Dear colleague,

When the bonds of a H\"uckel benzene ring alternate, its $\pi$ energy falls. If the regular hexagon is nevertheless stable, the $\sigma$ frame must supply the restoring force. In a ring of $4n$ atoms with $4n$ $\pi$ electrons the fall is linear in the distortion, and no harmonic frame of finite stiffness can keep the ring regular. I derive both results below and then put numbers on the benzene $b_{2u}$ mode.

\subsection*{Premises}

\begin{enumerate}
\item A planar ring has $N=2m$ atoms, with $m\ge 2$. Each atom carries one $p$ orbital and supplies one $\pi$ electron. The orbitals are orthonormal, with common Coulomb integral $\alpha$ and resonance integrals between neighbours alone. The electrons are independent, so $E_\pi$ is the sum of the occupied orbital energies.
\item The bond lengths alternate between $r_0-u$ and $r_0+u$, while all ring angles stay equal. The corresponding resonance integrals are $\beta(1+\delta)$ and $\beta(1-\delta)$, with $\beta<0$ and $|\delta|<1$.
\item The resonance integral is linear in bond length, $\beta(r)=\beta[1-(r-r_0)/\ell]$ with $\ell>0$. Hence $\delta=u/\ell$. I replace this premise by an exponential law further on.
\item The total energy is $E_\sigma+E_\pi$. The $\sigma$ part is a sum over bonds of $f(r)=f_0+g(r-r_0)+\tfrac12k(r-r_0)^2$, with $k>0$, plus terms that depend on the ring angles alone.
\end{enumerate}

The distorted polygon closes. The $m$ short sides have directions that differ by successive steps of $2\pi/m$, so their vectors sum to zero, and the same holds for the $m$ long sides. The angle terms in $E_\sigma$ are therefore constant along this path.

For the hexagon, let the $C_2'$ axes of $D_{6h}$ pass through atoms and the $C_2''$ axes through bond midpoints. The alternation pattern changes sign under $C_6$, $C_2'$ and inversion, and keeps its sign under $C_2''$ and $\sigma_h$. These characters are those of $b_{2u}$.

\subsection*{Orbital energies}

Divide the ring into $m$ cells, each with atoms $A_j$ and $B_j$ joined by $\beta(1+\delta)$. The bond from $B_j$ to $A_{j+1}$ has $\beta(1-\delta)$. By the rotational symmetry of the cells, the amplitudes can be written $a\,e^{ikj}$ and $b\,e^{ikj}$, and ring closure requires
\begin{equation}
k=\frac{2\pi q}{m},\qquad q=0,1,\dots,m-1 .
\end{equation}
Atom $A_j$ has neighbours $B_j$ and $B_{j-1}$. The secular equations are therefore
\begin{equation}
(\varepsilon-\alpha)a=h_k b,\qquad (\varepsilon-\alpha)b=h_k^{*}a,
\end{equation}
with
\begin{equation}
h_k=\beta\left[(1+\delta)+(1-\delta)e^{-ik}\right].
\end{equation}
Now use $1+e^{-ik}=2e^{-ik/2}\cos(k/2)$ and $1-e^{-ik}=2i\,e^{-ik/2}\sin(k/2)$:
\begin{equation}
h_k=2\beta e^{-ik/2}\left[\cos\frac k2+i\delta\sin\frac k2\right].
\label{hk}
\end{equation}
Eliminating $b$ gives $(\varepsilon-\alpha)^2=|h_k|^2$, so
\begin{equation}
\varepsilon_\pm(k)=\alpha\pm2|\beta|\sqrt{\cos^2\frac k2+\delta^2\sin^2\frac k2}.
\end{equation}
The $m$ values of $k$ supply $m$ orbitals at or below $\alpha$ and $m$ at or above it. The $2m$ electrons fill the lower set in pairs. Since $-|\beta|=\beta$,
\begin{equation}
E_\pi=N\alpha+\beta S(\delta),\qquad
S(\delta)=4\sum_{q=0}^{m-1}\sqrt{\cos^2\frac{\pi q}{m}+\delta^2\sin^2\frac{\pi q}{m}} .
\label{S}
\end{equation}
Because $\beta$ is negative, a larger $S$ means a lower energy. No term of the sum decreases as $|\delta|$ grows.

\subsection*{Benzene}

For $m=3$, the term $q=0$ gives $4$. For $q=1$ and $q=2$ the squared cosine is $1/4$ and the squared sine is $3/4$, so each term gives $2\sqrt{1+3\delta^2}$. Hence
\begin{equation}
E_\pi=6\alpha+\beta\left[4+4\sqrt{1+3\delta^2}\right]
=6\alpha+\beta\left[8+6\delta^2+O(\delta^4)\right].
\label{benz}
\end{equation}
The square root exceeds 1 for every nonzero $\delta$. The $\pi$ energy therefore has a maximum at the regular hexagon along this coordinate. This is the $\pi$ distortivity.

Perturbation theory shows where the coefficient 6 comes from. In equation \eqref{hk} the part proportional to $\delta$ is a quarter turn out of phase with the part that remains at $\delta=0$. Its diagonal elements in the undistorted orbitals therefore vanish, and there is no first-order energy. It couples the lower and upper orbitals of the same $k$ with an element of magnitude $2|\beta\delta\sin(k/2)|$. This is zero for $k=0$ and $\sqrt3\,|\beta\delta|$ for the two degenerate pairs, $e_{1g}$ below and $e_{2u}$ above. Their gap is $2|\beta|$, and four electrons occupy $e_{1g}$, so
\begin{equation}
\Delta E_\pi^{(2)}=-4\,\frac{3\beta^2\delta^2}{2|\beta|}=-6|\beta|\delta^2 ,
\end{equation}
in agreement with equation \eqref{benz}.

The same structure holds for every odd $m$, that is, for $N=4n+2$. No cosine in equation \eqref{S} then vanishes, and expansion of each root gives
\begin{equation}
S(\delta)=S(0)+\delta^2\sum_{q=0}^{m-1}\frac{2\sin^2(\pi q/m)}{|\cos(\pi q/m)|}+O(\delta^4).
\end{equation}
The quadratic coefficient is positive, and for $m=3$ it equals 6.

\subsection*{What the $\sigma$ frame must do}

In benzene three bonds shorten by $u$ and three lengthen by $u$. The terms in $g$ cancel, leaving
\begin{equation}
E_\sigma(u)-E_\sigma(0)=3ku^2 .
\end{equation}
The slope $g$ is nevertheless not zero. If all six bonds have length $r$, then $E_\pi=6\alpha+8\beta(r)$, whose derivative at $r_0$ is $8|\beta|/\ell$. For the regular hexagon to be stationary under uniform expansion, $6g+8|\beta|/\ell=0$, or
\begin{equation}
g=-\frac{4|\beta|}{3\ell}.
\end{equation}
The frame thus pushes all bonds outward while the $\pi$ electrons pull them inward. These forces balance in the uniform expansion and cancel between short and long bonds in $b_{2u}$.

The total energy along the alternation coordinate is
\begin{equation}
\Delta E(u)=3ku^2-4|\beta|\left[\sqrt{1+\frac{3u^2}{\ell^2}}-1\right],
\label{total}
\end{equation}
and its curvature at $u=0$ is
\begin{equation}
K=6k-\frac{12|\beta|}{\ell^2}.
\label{K}
\end{equation}
The hexagon is a strict local minimum against alternation if
\begin{equation}
k>\frac{2|\beta|}{\ell^2}.
\label{crit}
\end{equation}
Since $\sqrt{1+y}-1\le y/2$ for $y\ge0$, equation \eqref{total} also gives $\Delta E\ge\tfrac12Ku^2$. Under condition \eqref{crit} the regular hexagon therefore has the lowest energy on the whole path $|\delta|<1$. This is the precise sense in which the frame enforces $D_{6h}$ against the $b_{2u}$ distortion.

For a softer frame, define $\kappa=k\ell^2/|\beta|$. Setting the derivative of equation \eqref{total} to zero at nonzero $u$ gives $\sqrt{1+3\delta^2}=2/\kappa$. For $1<\kappa<2$ the minima lie at
\begin{equation}
\delta=\pm\sqrt{\frac{4/\kappa^2-1}{3}} .
\end{equation}
Benzene topology alone therefore does not decide between equal and alternating bonds; the ratio $\kappa$ does.

\subsection*{Rings with $4n$ atoms}

Now let $m=2n$. The value $q=n$ occurs in equation \eqref{S}, with cosine 0 and sine 1. Its term is $4|\delta|$, so
\begin{equation}
E_\pi=4n\alpha+\beta\left[4|\delta|+R(\delta)\right],\qquad R(\delta)\ge R(0).
\end{equation}
At $\delta=0$ two orbitals lie at $\alpha$ and share two electrons. Alternation moves them to $\alpha\pm2|\beta\delta|$, and pairing both electrons in the lower one gains $4|\beta\delta|$. With one electron in each orbital the two shifts would cancel, so the linear gain belongs to the paired filling.

The frame costs $\tfrac12Nku^2=\tfrac12Nk\ell^2\delta^2$, and therefore
\begin{equation}
\Delta E\le\frac{N}{2}k\ell^2\delta^2-4|\beta||\delta| .
\label{fourn}
\end{equation}
The right side is negative for $0<|\delta|<8|\beta|/(Nk\ell^2)$. However large the finite $k$ may be, sufficiently small alternation lowers the energy. For the four-membered ring $R=4$ is constant and equation \eqref{fourn} is an equality. If $\kappa>1$, the minima are at $\delta=\pm1/\kappa$, with $\Delta E=-2|\beta|/\kappa$.

Can a frame that keeps benzene regular do the same for the four-membered ring? The figure shows $\Delta E/|\beta|$ against $\delta$ under the linear law, for both rings at an assumed $\kappa=$ 5.0 and for the four-membered ring also at twice that value. Benzene has its minimum at $\delta=0$, whereas the four-membered ring has a cusp there, and the stiffer frame only makes its two minima shallower and draws them closer together.

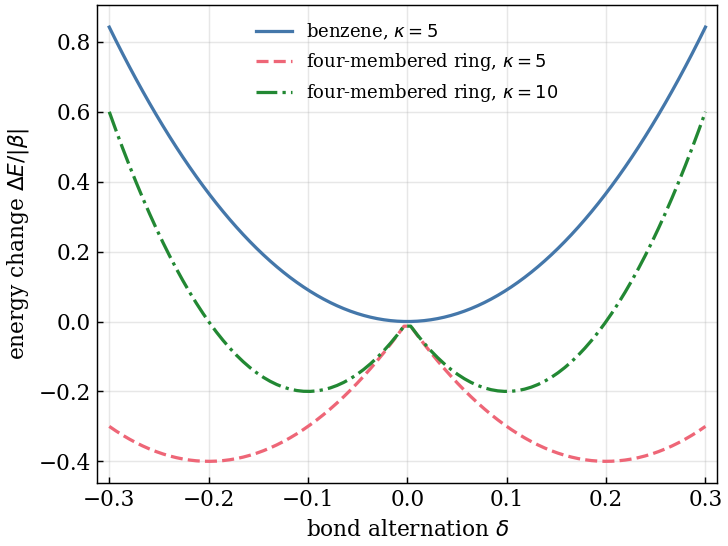

\subsection*{Curvature of the resonance integral}

The coefficient 6 in benzene refers to a fixed mean resonance integral. A curved $\beta(r)$ changes that mean at second order in $u$, the same order as the effect itself. Take the exponential law $\beta(r)=\beta e^{-(r-r_0)/\ell}$, which has the same slope at $r_0$, and write $x=u/\ell$. The two integrals are
\begin{equation}
\beta e^{\pm x}=\beta\cosh x\,(1\pm\tanh x).
\end{equation}
Equation \eqref{benz} applies with $\beta$ replaced by $\beta\cosh x$ and $\delta$ by $\tanh x$:
\begin{equation}
E_\pi=6\alpha+\beta\left[4\cosh x+4\sqrt{1+4\sinh^2x}\right]
=6\alpha+\beta\left[8+10x^2+O(x^4)\right].
\end{equation}
Of the coefficient 10, alternation supplies 6 and the growth of the mean integral supplies 4, from $8\cosh x=8+4x^2+O(x^4)$. The curvature and the stability condition become
\begin{equation}
K_{\exp}=6k-\frac{20|\beta|}{\ell^2},\qquad k>\frac{10|\beta|}{3\ell^2}.
\end{equation}
The conclusion for $4n$ rings stands: the linear term becomes $4|\beta|\sinh|x|\ge4|\beta x|$, and the remaining terms again do not decrease.

\subsection*{From curvature to wavenumber}

Treat each CH unit as a point of mass $M$. Symmetry fixes the $b_{2u}$ motion of six such points: neighbours move along the tangents by $+t$ and $-t$. Each bond makes an angle $\pi/6$ with the tangents at its ends, so its length changes by $2t\cos(\pi/6)$ in magnitude, and $u=\sqrt3\,t$ to first order. The kinetic energy is $3M\dot t^2=M\dot u^2$. With the potential energy $\tfrac12Ku^2$ this gives
\begin{equation}
\omega^2=\frac{K}{2M},\qquad \tilde\nu=\frac{1}{2\pi c}\sqrt{\frac{K}{2M}} .
\label{nu}
\end{equation}

\subsection*{Numbers for the benzene $b_{2u}$ mode}

I use a model benzene with assumed parameters $|\beta|=$ 2.5 eV, $\ell=$ 0.5 \AA{} and $k=$ 50 eV/\AA$^2$. The masses are 12.011 amu for carbon and 1.008 amu for hydrogen. The results belong to this model.

Let the bonds alternate by $u=$ 0.05 \AA, so that $\delta=$ 0.100. With the linear law, the $\pi$ energy changes by −0.149 eV and the $\sigma$ energy by 0.375 eV. The sum is 0.226 eV: the $\pi$ electrons favour alternation, and the frame outweighs them.

Condition \eqref{crit} requires $k$ above 20 eV/\AA$^2$, which the assumed frame satisfies. In equation \eqref{K} the frame contributes 300 eV/\AA$^2$ and the $\pi$ electrons −120 eV/\AA$^2$. The resulting $K$ is 180 eV/\AA$^2$, and equation \eqref{nu} gives a $b_{2u}$ wavenumber of 1370 cm$^{-1}$. Without the $\pi$ term in $K$, the same formula gives 1770 cm$^{-1}$.

With the exponential law the threshold rises to 33.3 eV/\AA$^2$, still below the assumed $k$, and the wavenumber becomes 1020 cm$^{-1}$. In this model, $\pi$ distortivity appears as a lowered $b_{2u}$ frequency while the hexagon remains regular.